## Conventions and premises

Solid silicon and its two chlorides are linked by

$$\mathrm{Si(s)+SiCl_4(g)\rightleftharpoons 2\,SiCl_2(g)} .$$

The gas is ideal and consists of SiCl₂ and SiCl₄, the solid is pure silicon with unit activity, and no hydrogen is present. The total pressure is $P=p_{\mathrm{SiCl_2}}+p_{\mathrm{SiCl_4}}$. The equilibrium constant is written as a pressure,

$$K(T)=\frac{p_{\mathrm{SiCl_2}}^2}{p_{\mathrm{SiCl_4}}}=p^\circ\exp\!\left(\frac{\Delta S}{R}-\frac{\Delta H}{RT}\right),$$

where $p^\circ$ is the standard pressure and $\Delta H>0$ and $\Delta S$ are the standard reaction enthalpy and entropy, taken as independent of temperature.

A sealed tube holds a silicon source at $T_h$ and a substrate at $T_c<T_h$. The pressure $P$ is the same at both ends. A parcel of gas reaches equilibrium with silicon at the source, moves to the substrate with its chlorine content unchanged, and reaches equilibrium there. Subscripts $h$ and $c$ denote the two ends. Because $\Delta H>0$, $K_h>K_c$.

## Dimensional analysis

At one temperature, the quantities $p_{\mathrm{SiCl_2}}$, $P$ and $K$ share one dimension. The mole fraction $x=p_{\mathrm{SiCl_2}}/P$ therefore depends on the single ratio $\kappa=K/P$. Substituting $p_{\mathrm{SiCl_4}}=P(1-x)$ gives

$$x^2=\kappa(1-x),\qquad x=\frac{\sqrt{\kappa^2+4\kappa}-\kappa}{2},$$

where the positive root has been taken. In pressures this reads $p_{\mathrm{SiCl_2}}=\tfrac12\left[\sqrt{K^2+4KP}-K\right]$.

For transport between two temperatures the list is $P,\,p^\circ,\,\Delta H,\,\Delta S,\,R,\,T_h,\,T_c$. Energy and amount enter as the quotient energy per amount, so three independent dimensions remain and seven quantities form four groups. The equilibrium law combines these four into two:

$$\kappa_h=\frac{K_h}{P},\qquad \theta=\ln\frac{K_h}{K_c}=\frac{\Delta H\,(T_h-T_c)}{R\,T_hT_c}.$$

It is convenient to write $\rho=K_c/K_h=e^{-\theta}$ as well. A change of $\Delta S$ multiplies both constants by the same factor. It is equivalent to dividing $P$ by that factor, and it leaves $\theta$ unchanged.

## The deposited fraction

Each molecule carries one silicon atom, and the mean number of chlorine atoms per molecule is $2x+4(1-x)$. Hence

$$\frac{\mathrm{Si}}{\mathrm{Cl}}=\frac{1}{4-2x},$$

which rises from $1/4$ for pure SiCl₄ to $1/2$ for pure SiCl₂. Chlorine stays in the gas, so the fraction of the parcel's silicon that is deposited is

$$f=1-\frac{(\mathrm{Si/Cl})_c}{(\mathrm{Si/Cl})_h}=1-\frac{2-x_h}{2-x_c}=\frac{x_h-x_c}{2-x_c}.$$

The same result follows from the reaction extent. Let one mole of hot gas deposit $e$ moles of silicon. It then contains $x_h-2e$ moles of SiCl₂ among $1-e$ moles of gas. Setting $(x_h-2e)/(1-e)=x_c$ gives $e=f$.

Since $x_h<1$ and $x_c>0$,

$$f<\frac{1-x_c}{2-x_c}=1-\frac{1}{2-x_c}<\frac12 .$$

The value one half is approached when the hot gas tends to pure SiCl₂ and the cold gas to pure SiCl₄.

## One end: small and large $\kappa$

For small $\kappa$, expanding the square root gives

$$x=\sqrt\kappa-\frac{\kappa}{2}+O(\kappa^{3/2}).$$

For large $\kappa$, put $x=1-\delta$. The equilibrium condition becomes $\delta=(1-\delta)^2/\kappa$, and iteration gives

$$x=1-\frac1\kappa+\frac{2}{\kappa^2}+O(\kappa^{-3}).$$

The two chlorides are equally abundant at $x=1/2$, where $\kappa=1/2$ and $K=P/2$. At fixed pressure this crossover lies at the temperature

$$T_{1/2}=\frac{\Delta H}{\Delta S-R\ln\!\left[P/(2p^\circ)\right]},$$

provided the denominator is positive.

The local exponent connects the two regimes. Differentiating $\ln\kappa=2\ln x-\ln(1-x)$ gives

$$\frac{d\ln x}{d\ln\kappa}=\frac{1-x}{2-x}.$$

It falls from $1/2$ at small $\kappa$ to zero at large $\kappa$. In the regime $\kappa\ll1$, a plot of $\ln x$ against $1/T$ at fixed $P$ therefore has slope $-\Delta H/(2R)$. In the regime $\kappa\gg1$, the remaining SiCl₄ fraction is $1-x\approx P/K$, and $\ln(1-x)$ has slope $+\Delta H/R$.

## Two ends: the three pressure regimes

Hold both temperatures fixed and vary $P$.

**High pressure, $P\gg K_h$.** Both mole fractions are small. With $s_h=\sqrt{K_h/P}$ and $s_c=\sqrt{K_c/P}$,

$$x_h-x_c=(s_h-s_c)\left[1-\frac{s_h+s_c}{2}+\dots\right],\qquad \frac1{2-x_c}=\frac12\left[1+\frac{s_c}{2}+\dots\right].$$

The terms in $s_c$ inside the brackets cancel in the product at this order:

$$f=\frac{\sqrt{K_h}-\sqrt{K_c}}{2\sqrt P}\left[1-\frac12\sqrt{\frac{K_h}{P}}+O\!\left(\frac{K_h}{P}\right)\right].$$

**Low pressure, $P\ll K_c$.** Both gases are nearly pure SiCl₂. The large-$\kappa$ expansion gives

$$f=P\left(\frac1{K_c}-\frac1{K_h}\right)\left[1-P\left(\frac3{K_c}+\frac2{K_h}\right)+O\!\left(\frac{P^2}{K_c^2}\right)\right].$$

**Intermediate pressure, $K_c\ll P\ll K_h$.** Here $x_h\approx1-P/K_h$ and $x_c\approx\sqrt{K_c/P}$. To first order in each of these small departures,

$$f\approx\frac12\left[1-\frac{P}{K_h}-\frac12\sqrt{\frac{K_c}{P}}\right].$$

The first correction is SiCl₄ left unconverted at the source. The second is SiCl₂ left undecomposed at the substrate.

The leading low-pressure line meets $f=1/2$ at $P_-$, and the leading high-pressure line meets it at $P_+$:

$$P_-=\frac{K_hK_c}{2(K_h-K_c)},\qquad P_+=\left(\sqrt{K_h}-\sqrt{K_c}\right)^2 .$$

For $\rho\ll1$ these become $K_c/2$ and $K_h$. The width of the intermediate range, measured as $P_+/P_-$, then grows as $2/\rho$.

The fraction $f$ refers to the silicon in the gas. The amount deposited per volume of hot gas is $fP/(RT_h)$, because the hot gas contains $P/(RT_h)$ moles of silicon per volume. Its leading dependence on pressure is $P^2$, $P$ and $P^{1/2}$ in the low, intermediate and high regimes.

## The optimum pressure

Define

$$g(x)=-\frac{d\ln(2-x)}{d\ln\kappa}=\frac{x(1-x)}{(2-x)^2}.$$

At fixed temperatures, $\ln(1-f)=\ln(2-x_h)-\ln(2-x_c)$ leads to

$$\frac{df}{d\ln P}=(1-f)\left[g(x_c)-g(x_h)\right].$$

A stationary point requires $g(x_h)=g(x_c)$. Since $g'(x)=(2-3x)/(2-x)^3$, the function $g$ rises up to $x=2/3$ and then falls, so $x_c<2/3<x_h$. For a common value $g$, both fractions solve

$$(1+g)x^2-(1+4g)x+4g=0 .$$

Eliminating $g$ between the sum and product of the roots gives

$$x_h+x_c=1+\frac34x_hx_c,\qquad x_h=\frac{4(1-x_c)}{4-3x_c}.$$

Substitution into $f$ and into $\rho=\kappa_c/\kappa_h$ yields a parametric solution:

$$f_{\max}=\frac{2-3x_c}{4-3x_c},\qquad \rho=\frac{x_c^3(4-3x_c)}{16(1-x_c)^3},\qquad P_{\mathrm{opt}}=K_c\frac{1-x_c}{x_c^2}.$$

On $0<x_c<2/3$ the numerator of $\rho$ increases and its denominator decreases, while $\rho$ runs from 0 to 1. Each $\rho$ thus gives one stationary point. It is a maximum, because $f$ is positive and tends to zero at both extremes of pressure.

For small $\rho$ the second relation gives $x_c\approx(4\rho)^{1/3}$, so

$$P_{\mathrm{opt}}\approx K_h\left(\frac{\rho}{16}\right)^{1/3},\qquad f_{\max}\approx\frac12\left[1-3\left(\frac{\rho}{16}\right)^{1/3}\right].$$

The same expressions follow from maximising the intermediate-pressure formula. The shortfall from one half decreases as the cube root of $K_c/K_h$.

## Small and large temperature differences

Integrating the definition of $g$ at fixed $P$ gives

$$f=1-\exp\left[-\int_{\ln\kappa_c}^{\ln\kappa_h}g\,d\ln\kappa\right].$$

For small $\theta$, evaluate $g$ at the geometric mean $\bar\kappa=\sqrt{\kappa_h\kappa_c}$ and call it $\bar g$. The linear variation of $g$ about the midpoint integrates to zero, leaving

$$f=\bar g\,\theta-\frac12\bar g^2\theta^2+O(\theta^3).$$

The maximum of $g$ is $1/8$, at $x=2/3$ and $\kappa=4/3$. At the best pressure for a small temperature difference, the ratio $K/P$ therefore tends to $4/3$, with

$$f_{\max}=\frac{\theta}{8}-\frac{\theta^2}{128}+O(\theta^3).$$

The bound $g\le1/8$ also holds under the integral for any $\theta$. Together with the stoichiometric bound it gives

$$f\le\min\left(1-e^{-\theta/8},\ \frac12\right).$$

The two bounds meet at $\theta=8\ln2$, which marks the crossover from a limit set by the temperature difference to one set by stoichiometry. At fixed $T_h$ the corresponding substrate temperature is

$$T_\times=\left(\frac1{T_h}+\frac{8R\ln2}{\Delta H}\right)^{-1}.$$

Two further limits vary one end at fixed $P$. For a very cold substrate, expansion in $x_c$ gives

$$f=\frac{x_h}{2}-\frac{(2-x_h)x_c}{4}+O(x_c^2).$$

Cooling the substrate thus raises $f$ towards the ceiling $x_h/2$, which the source sets. For a source with $\kappa_h\gg1$,

$$f=\frac{1-x_c}{2-x_c}-\frac{1}{\kappa_h(2-x_c)}+O(\kappa_h^{-2}),$$

and the ceiling is set by the substrate.

## Numbers for a sealed tube

Take a source at 1200 °C and a substrate at 900 °C, with a total pressure of 1 bar and $p^\circ=$ 1 bar. The model uses the assumed values $\Delta H=$ 320 kJ/mol and $\Delta S=$ 210 J/(mol K). All results below belong to this model. They are

- $K_h=$ 0.420 bar and $K_c=$ 5.26 × 10⁻⁴ bar;
- $\theta=$ 6.68 and $\rho=$ 0.00125;
- $x_h=$ 0.471 and $x_c=$ 0.0227;
- Si/Cl $=$ 0.327 at the source and 0.253 at the substrate.

The deposited fraction is $f=$ 0.227. The ceiling for an arbitrarily cold substrate at this pressure is $x_h/2=$ 0.236, so further cooling can add at most 0.00877 to $f$.

A change of pressure offers more. The parametric solution gives $x_c=$ 0.151 at the optimum, with $P_{\mathrm{opt}}=$ 0.0195 bar and $f_{\max}=$ 0.436. The small-$\rho$ formulas give 0.0180 bar and 0.436. The crossover pressures are $P_-=$ 2.64 × 10⁻⁴ bar and $P_+=$ 0.390 bar, and the optimum lies between them.

The closed formula for $f$ is compared with the leading laws of the three pressure regimes, each drawn only in its own range, for a source at 1200 °C and a substrate at 900 °C with $\Delta H=$ 320 kJ/mol and $\Delta S=$ 210 J/(mol K). The leading laws meet at $P_-$ and $P_+$ and form a plateau at one half between them. The closed formula follows them at both extremes of pressure, but rounds off the corners and peaks below the plateau at $P_{\mathrm{opt}}$.

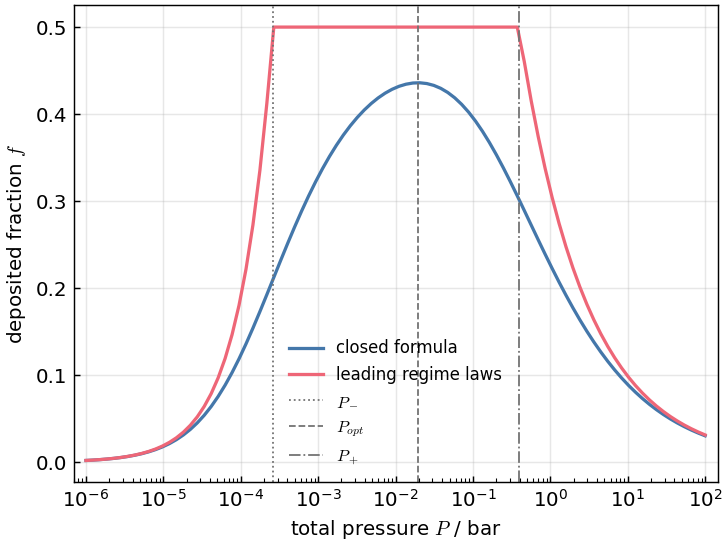

The following table compares the closed formula with the two-term expansion for the stated regime. For the intermediate regime, the expansion is the expression with both corrections.

| $P$ / bar | $x_h$ | $x_c$ | $f$, closed formula | $f$, expansion | Expansion used |
|---|---|---|---|---|---|
| 10⁻⁵ | 1.00 | 0.982 | 0.0180 | 0.0179 | low |
| 0.001 | 0.998 | 0.509 | 0.328 | 0.317 | intermediate |
| 0.01 | 0.977 | 0.205 | 0.430 | 0.431 | intermediate |
| 0.1 | 0.834 | 0.0700 | 0.396 | 0.363 | intermediate |
| 1 | 0.471 | 0.0227 | 0.227 | 0.211 | high |
| 10 | 0.185 | 0.00723 | 0.0892 | 0.0887 | high |

At 1 bar the composition crossover lies at $T_{1/2}=$ 1483 K, compared with $T_h=$ 1473 K. The crossover between the two bounds on $f$ lies at $T_\times=$ 1215 K. The substrate, at 1173 K, is colder than this, so the bound of one half is the tighter one.

The deposited fraction and the deposit per gas volume respond differently to pressure. At 1 bar, each cubic metre of hot gas deposits 1.85 mol of silicon. At $P_{\mathrm{opt}}$ it deposits 0.0695 mol, although the deposited fraction is larger.

The pressure in a sealed tube is set by its charge. Suppose that $n_0$ moles of SiCl₄ are loaded and that the free volume $V$ consists of two equal isothermal halves, an assumption of the model, each in equilibrium with silicon. Counting chlorine atoms gives

$$\frac{n_0}{V}=\frac{P}{4R}\left[\frac{2-x_h}{T_h}+\frac{2-x_c}{T_c}\right].$$

For $P\gg K_h$ the bracket tends to $2/T_h+2/T_c$, and for $P\ll K_c$ it tends to half that value. The charge per unit pressure therefore changes by a factor of two between these limits. A pressure of 1 bar requires 8.19 mol/m³ of SiCl₄, and $P_{\mathrm{opt}}$ requires 0.134 mol/m³.

The assumed entropy affects these results through the pressure scale. Raising $\Delta S$ by $R\ln2$ doubles $K_h$, $K_c$, $P_-$, $P_+$ and $P_{\mathrm{opt}}$, while $f_{\max}$ keeps its value. At given temperatures $f_{\max}$ depends on $\Delta H$ alone, through $\theta$.